\section*{Comments on the steady nucleation rate of two-dimensional islands}

\paragraph{1. What is being counted.}
Let $N_n$ be the number of islands of $n$ atoms per unit area, one atomic layer high, and let $N_1$ be the adatom density. The rate $J$ is the net number of islands per unit area and time that pass from size $n$ to size $n+1$. The premises are these.
\begin{itemize}
\item Islands gain and lose one adatom at a time. An island of size $n$ gains an atom at the rate $w_n$ and loses one at the rate $d_n$.
\item The temperature $T$ and the adatom density $N_1$ are held fixed. Islands are dilute and do not interact.
\item Islands are circular, with an isotropic step free energy $b$ per unit length and an area $a$ per atom. This description is used for every size, down to $n=1$.
\item The attachment rate is proportional to the adatom density and to the perimeter, so $w_n\propto N_1\sqrt n$. The detachment rate $d_n$ does not depend on $N_1$.
\end{itemize}
The driving force $\Delta\mu>0$ is the free energy released when one adatom joins the interior of a large island. For a dilute adatom gas it is
\begin{equation}
\Delta\mu=kT\ln\frac{N_1}{N_1^{e}},
\label{dmu}
\end{equation}
where $N_1^{e}$ is the adatom density in equilibrium with a straight step.

\paragraph{2. The barrier, and a curvature that is easily mistaken.}
An island of $n$ atoms has the area $na=\pi r^2$ and hence the perimeter $2\pi r=2\sqrt{\pi a n}$. Its free energy of formation from the adatom gas is
\begin{equation}
G(n)=-n\,\Delta\mu+2b\sqrt{\pi a n}.
\label{G}
\end{equation}
The derivative $G'(n)=-\Delta\mu+b\sqrt{\pi a/n}$ vanishes at one size, and inserting this size in \eqref{G} gives the barrier:
\begin{equation}
n^*=\frac{\pi a b^2}{\Delta\mu^2},\qquad
r^*=\frac{ab}{\Delta\mu},\qquad
G^*=-\frac{\pi ab^2}{\Delta\mu}+\frac{2\pi ab^2}{\Delta\mu}
=\frac{\pi a b^2}{\Delta\mu}.
\label{crit}
\end{equation}
The second derivative is $G''(n)=-\tfrac12 b\sqrt{\pi a}\,n^{-3/2}$, which is negative, so the stationary point is a maximum. At the top,
\begin{equation}
G''(n^*)=-\frac{\Delta\mu^3}{2\pi a b^2}.
\label{curv}
\end{equation}
This is the curvature with respect to the number of atoms, the variable in which the islands take unit steps. The curvature with respect to the radius is a different quantity. From $G=-\pi r^2\Delta\mu/a+2\pi rb$ it is $-2\pi\Delta\mu/a$. Since $dG/dr=0$ at the top, the two are connected there by
\begin{equation}
\frac{d^2G}{dn^2}=\frac{d^2G}{dr^2}\left(\frac{dr}{dn}\right)^2,
\qquad
\frac{dr}{dn}=\frac{a}{2\pi r^*}=\frac{\Delta\mu}{2\pi b},
\end{equation}
and the product reproduces \eqref{curv}.

\paragraph{3. Where the reference distribution comes from.}
A supersaturated surface is not in equilibrium, yet the rate contains a Boltzmann factor. The factor enters through detailed balance at coexistence. There $\Delta\mu=0$, and dilute islands that can be placed on $N_0$ sites per unit area have the densities
\begin{equation}
N_n^{e}=N_0\exp\!\left(-\frac{2b\sqrt{\pi a n}}{kT}\right),
\qquad
w_n^{e}N_n^{e}=d_{n+1}N_{n+1}^{e}.
\label{eq}
\end{equation}
Now raise the adatom density from $N_1^{e}$ to $N_1$. By the premises, $d_{n+1}$ stays as it was, while \eqref{dmu} gives $w_n=w_n^{e}e^{\Delta\mu/kT}$. Define
\begin{equation}
C_n=N_n^{e}\,e^{n\Delta\mu/kT}=N_0\,e^{-G(n)/kT}.
\label{C}
\end{equation}
Then
\begin{equation}
w_nC_n=w_n^{e}N_n^{e}e^{(n+1)\Delta\mu/kT}
=d_{n+1}N_{n+1}^{e}e^{(n+1)\Delta\mu/kT}
=d_{n+1}C_{n+1}.
\label{db}
\end{equation}
The numbers $C_n$ therefore express the detachment rates through the attachment rates. They need not be the densities on the surface: beyond $n^*$ they increase with $n$ without bound, because $G(n)$ then decreases without bound. At the lower end they do agree with the surface, since $C_1=N_1^{e}e^{\Delta\mu/kT}=N_1$.

\paragraph{4. The rate as a sum of resistances.}
The net flow from $n$ to $n+1$ is, by \eqref{db},
\begin{equation}
J_n=w_nN_n-d_{n+1}N_{n+1}
=w_nC_n\,(f_n-f_{n+1}),\qquad f_n=\frac{N_n}{C_n}.
\label{flow}
\end{equation}
The density of islands of size $n\ge2$ changes at the rate $dN_n/dt=J_{n-1}-J_n$. In the steady state all flows are thus equal to one value $J$. Let $L$ be a size well past the top, and remove every island that reaches size $L+1$, so that $f_{L+1}=0$. At the lower end $f_1=1$. Divide \eqref{flow} by $w_nC_n$ and add from $n=1$ to $n=L$. The differences telescope:
\begin{equation}
J\sum_{n=1}^{L}\frac{1}{w_nC_n}=f_1-f_{L+1}=1 .
\label{sum}
\end{equation}
No approximation has been made between the premises and this line. Each size acts as a resistance $1/(w_nC_n)$ in a series circuit with a unit potential difference, and $J$ is the current.

\paragraph{5. The barrier is a parabola in the radius.}
The usual next step expands $G$ to second order about $n^*$. For a circular island the expansion can be avoided. Put
\begin{equation}
s=\sqrt{n/n^*}-1=\frac{r-r^*}{r^*},\qquad g=\frac{G^*}{kT}.
\end{equation}
From \eqref{crit}, $n^*\Delta\mu=G^*$ and $2b\sqrt{\pi a n^*}=2G^*$. Hence
\begin{equation}
G=G^*\left[2(1+s)-(1+s)^2\right]=G^*(1-s^2)
\label{para}
\end{equation}
for every $s$, not merely for small $s$. The perimeter law reads $w_n=w^*(1+s)$, where $w^*$ is the attachment rate at $n^*$, and $n=n^*(1+s)^2$ gives $dn=2n^*(1+s)\,ds$. In the integral that corresponds to \eqref{sum} the factors $1+s$ cancel:
\begin{equation}
\int_1^L\frac{dn}{w_nC_n}
=\frac{2n^*e^{g}}{w^*N_0}\int_{s_1}^{s_L}e^{-gs^2}ds
=\frac{n^*e^{g}}{w^*N_0}\sqrt{\frac{\pi}{g}}\,
\bigl[\operatorname{erf}(\sqrt g\,|s_1|)+\operatorname{erf}(\sqrt g\,s_L)\bigr].
\label{erf}
\end{equation}
Here $s_1=1/\sqrt{n^*}-1<0$ and $s_L=\sqrt{L/n^*}-1>0$. When both arguments tend to infinity the bracket tends to 2, and the integral becomes $e^{g}/(Zw^*N_0)$ with
\begin{equation}
Z=\frac{1}{2n^*}\sqrt{\frac{g}{\pi}}
=\frac{1}{n^*}\sqrt{\frac{G^*}{4\pi kT}} .
\label{Zg}
\end{equation}

\paragraph{6. From the sum to the integral.}
Sizes are integers, so the replacement of \eqref{sum} by \eqref{erf} needs a bound. Write $F(n)=1/(w_nC_n)$ for continuous $n$. On each interval from $n$ to $n+1$, the difference between $F(n+1)$ and the integral of $F$ is no larger than the total variation of $F$ on that interval. Suppose that $F$ rises from $n=1$ to one maximum $F_m$ and falls from there to $n=L$. Its total variation is then $2F_m-F(1)-F(L)$. Adding the intervals and the first term $F(1)$ gives
\begin{equation}
\left|\sum_{n=1}^{L}F(n)-\int_1^LF(n)\,dn\right|\le 2F_m .
\label{bound}
\end{equation}

The supposition can be checked. With $u=1+s=\sqrt{n/n^*}$,
\begin{equation}
F=\frac{e^{g}}{w^*N_0}\,\frac{e^{-g(1-u)^2}}{u},
\qquad
\frac{d\ln F}{du}=2g(1-u)-\frac1u .
\end{equation}
The slope is positive where $2gu(1-u)>1$, which is an interval of $u$ between two roots. The size $n=1$ lies in this interval if
\begin{equation}
\frac{2b\sqrt{\pi a}}{kT}\left(1-\frac{1}{\sqrt{n^*}}\right)>1,
\label{cond}
\end{equation}
because $2g/\sqrt{n^*}=2b\sqrt{\pi a}/kT$. From $n=1$ the function then rises to the upper root $u_+=\tfrac12\bigl(1+\sqrt{1-2/g}\bigr)$ and falls beyond it.

Divide \eqref{bound} by the full Gaussian integral $e^{g}/(Zw^*N_0)$. The relative error of the replacement is at most $2Zh$, with $h=e^{-g(1-u_+)^2}/u_+$. Now let $\Delta\mu\to0$ at fixed $a$, $b$ and $T$, with $2b\sqrt{\pi a}>kT$ and with $L/n^*$ kept near a fixed value above 1. Then $g\propto1/\Delta\mu$ grows, $n^*\propto1/\Delta\mu^2$ grows, $Z\propto\Delta\mu^{3/2}$ vanishes, and $h\to1$. Condition \eqref{cond} is met, the bracket in \eqref{erf} tends to 2, and the bound tends to zero. The ratio of the rate from \eqref{sum} to the closed formula below therefore tends to 1.

\paragraph{7. The result.}
Insert $n^*$ and $G^*$ from \eqref{crit} in \eqref{Zg}:
\begin{equation}
\boxed{\;J=Z\,w^*N_0\,e^{-G^*/kT},\qquad
Z=\frac{\Delta\mu}{2\pi b}\sqrt{\frac{\Delta\mu}{a\,kT}}\;}
\label{result}
\end{equation}
The same $Z$ follows from the curvature, since \eqref{curv} gives $\sqrt{-G''(n^*)/(2\pi kT)}=\sqrt{\Delta\mu^3/(4\pi^2ab^2kT)}$. The units agree as well. The quotient $\Delta\mu/b$ is a length and $1/\sqrt a$ an inverse length, so $Z$ is a pure number. With $w^*$ in inverse seconds and $N_0$ per unit area, $J$ is a number per unit area and time.

\paragraph{8. Why the factor differs from that of a droplet.}
Let the boundary term grow as $n^q$, so that $G=-n\Delta\mu+Bn^q$ with $0<q<1$. The stationary condition is $\Delta\mu=qBn^{*\,q-1}$, which gives $G^*=(1-q)Bn^{*\,q}$ and
\begin{equation}
G''(n^*)=-q(1-q)Bn^{*\,q-2}=-\frac{qG^*}{n^{*2}},
\qquad
Z=\frac1{n^*}\sqrt{\frac{qG^*}{2\pi kT}} .
\end{equation}
A perimeter has $q=1/2$ and leads back to $4\pi$ in \eqref{Zg}. The surface of a compact three-dimensional cluster has $q=2/3$ and leads to $3\pi$. Carrying the droplet formula over to islands at the same $n^*$ and $G^*$ would multiply the rate by $\sqrt{4/3}$.

\paragraph{9. What $Z$ does and does not mean.}
One may be tempted to write the rate as $w^*C^*$, the attachment rate times the reference density $C^*=N_0e^{-G^*/kT}$. Two corrections are hidden in $Z$. Adding \eqref{flow} from size $n$ upward, instead of from size 1, gives
\begin{equation}
f_n=J\sum_{m=n}^{L}\frac1{w_mC_m}\;\longrightarrow\;
\tfrac12\operatorname{erfc}(\sqrt g\,s)
\end{equation}
in the limit of comment 6 at fixed $\sqrt g\,s$. At the top $s=0$, so the density of critical islands is $N^*=C^*/2$. The second correction is the return flow. From $J=Zw^*C^*=2Zw^*N^*$, the net flow is the fraction $2Z$ of the forward flow $w^*N^*$. The rest is cancelled by islands that shrink back.

The factor also measures the breadth of the top. By \eqref{para}, $G$ lies within $kT$ of $G^*$ for $|s|\le1/\sqrt g$. For $g>1$ this is a range of sizes of width
\begin{equation}
n^*\left[\left(1+\tfrac1{\sqrt g}\right)^2-\left(1-\tfrac1{\sqrt g}\right)^2\right]
=\frac{4n^*}{\sqrt g}=\frac{2}{\sqrt\pi\,Z}.
\label{width}
\end{equation}
A small $Z$ thus belongs to a broad top, on which an island makes many steps in both directions.

\paragraph{10. An attachment rate that makes the step energy cancel.}
To obtain a number, $w^*$ must be specified. Take a square lattice of sites with spacing $\sqrt a$, so that $N_0=1/a$. Each adatom hops at the total rate $\nu$, one quarter of the hops going toward the island edge. Assign to the edge a strip of area $\sqrt a\times2\sqrt{\pi an}$, in which the adatom density is still $N_1$, and let every inward hop from it end in attachment. Then
\begin{equation}
w_n=\frac{\nu}{4}\,N_1\sqrt a\;2\sqrt{\pi a n},
\qquad
w^*=\frac{\pi\nu N_1a^{3/2}b}{2\Delta\mu}.
\label{w}
\end{equation}
This has the form $w_n\propto N_1\sqrt n$ required in comment 1. Multiplication by $Z$ removes $b$ from the prefactor:
\begin{equation}
Zw^*=\frac{\nu N_1a}{4}\sqrt{\frac{\Delta\mu}{kT}},
\qquad
J=\frac{\nu N_1}{4}\sqrt{\frac{\Delta\mu}{kT}}\;
\exp\!\left(-\frac{\pi ab^2}{\Delta\mu\,kT}\right).
\label{J2}
\end{equation}
A larger step energy lengthens the critical perimeter and broadens the top in the same proportion. At given $N_1$ and $\Delta\mu$, the step energy then acts through the exponent alone.

The adatom density follows from \eqref{C} with $n=1$:
\begin{equation}
N_1=N_0\exp\!\left(-\frac{2b\sqrt{\pi a}-\Delta\mu}{kT}\right).
\label{N1}
\end{equation}
It depends on $\Delta\mu$ too. At fixed $T$, $a$, $b$ and $\nu$, the logarithm of \eqref{J2} therefore has the slope
\begin{equation}
\frac{d\ln J}{d\ln\Delta\mu}
=\frac{G^*}{kT}+\frac12+\frac{\Delta\mu}{kT}.
\label{slope}
\end{equation}
The first term comes from the barrier, the second from $Zw^*$ at given $N_1$, and the third from the adatom density.

\paragraph{11. Numerical illustration: a model of Ge(001) at 700 K.}
The surface is represented by the isotropic square-lattice model above. Its parameters are assumed: an atomic area $a=$ 0.16 nm$^2$, a step free energy $b=$ 0.2 eV/nm, a driving force $\Delta\mu=$ 15 meV and a hop rate $\nu=$ 10⁸ s$^{-1}$. The results are those of the model, not measured properties of germanium.

The thermal energy is $kT=$ 60.3 meV. Equations \eqref{crit}, \eqref{result}, \eqref{N1} and \eqref{w} give in turn:
\begin{center}
\begin{tabular}{ll}
critical radius $r^*$ & 2.13 nm\\
critical size $n^*$ & 89.4 atoms\\
barrier $G^*$ & 1.34 eV\\
reduced barrier $g=G^*/kT$ & 22.2\\
Zeldovich factor $Z$ & 0.0149\\
adatom density $N_1$ & 7.28 × 10¹² cm$^{-2}$\\
attachment rate $w^*$ & 9.76 × 10⁶ s$^{-1}$
\end{tabular}
\end{center}
With $N_0=1/a=$ 6.25 × 10¹⁴ cm$^{-2}$, the steady rate is
\begin{center}
$J=Zw^*N_0e^{-G^*/kT}=$ 2.03 × 10¹⁰ cm$^{-2}$\,s$^{-1}$.
\end{center}

Condition \eqref{cond} holds for these values, its left side being 4.20. The sum \eqref{sum} can also be evaluated directly, term by term, with $L=$ 400. The rate obtained in this way differs from the closed formula by less than one part in a million. By \eqref{width}, the top of the barrier is 75.8 atoms wide, and the net flow at the critical size is the fraction $2Z=$ 0.0298 of the forward flow. The slope \eqref{slope} equals 23.0: to first order, a relative change of the driving force appears in the nucleation rate multiplied by this number.

The nucleation rate $J$ from \eqref{J2}, with $N_1$ from \eqref{N1}, is plotted against the driving force for three step free energies, at fixed $T=$ 700 K, $a=$ 0.16 nm$^2$ and $\nu=$ 10⁸ s$^{-1}$. Each curve rises most steeply at small $\Delta\mu$, and a larger step free energy lowers the rate throughout the range. The vertical line marks the driving force assumed above, $\Delta\mu=$ 15 meV.

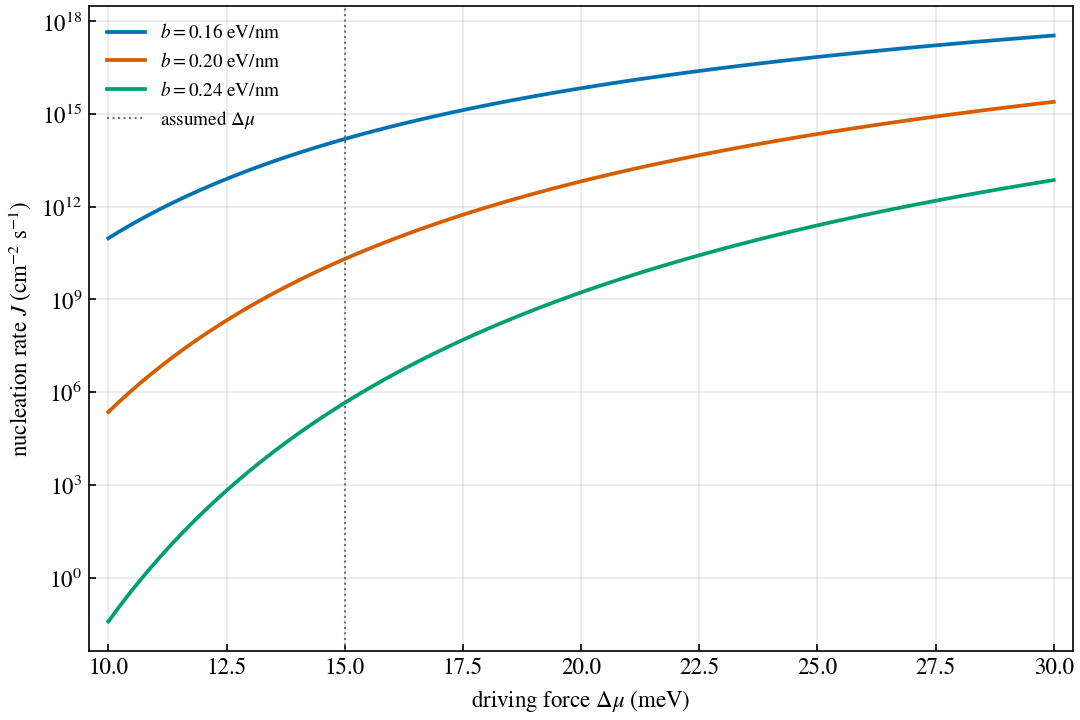

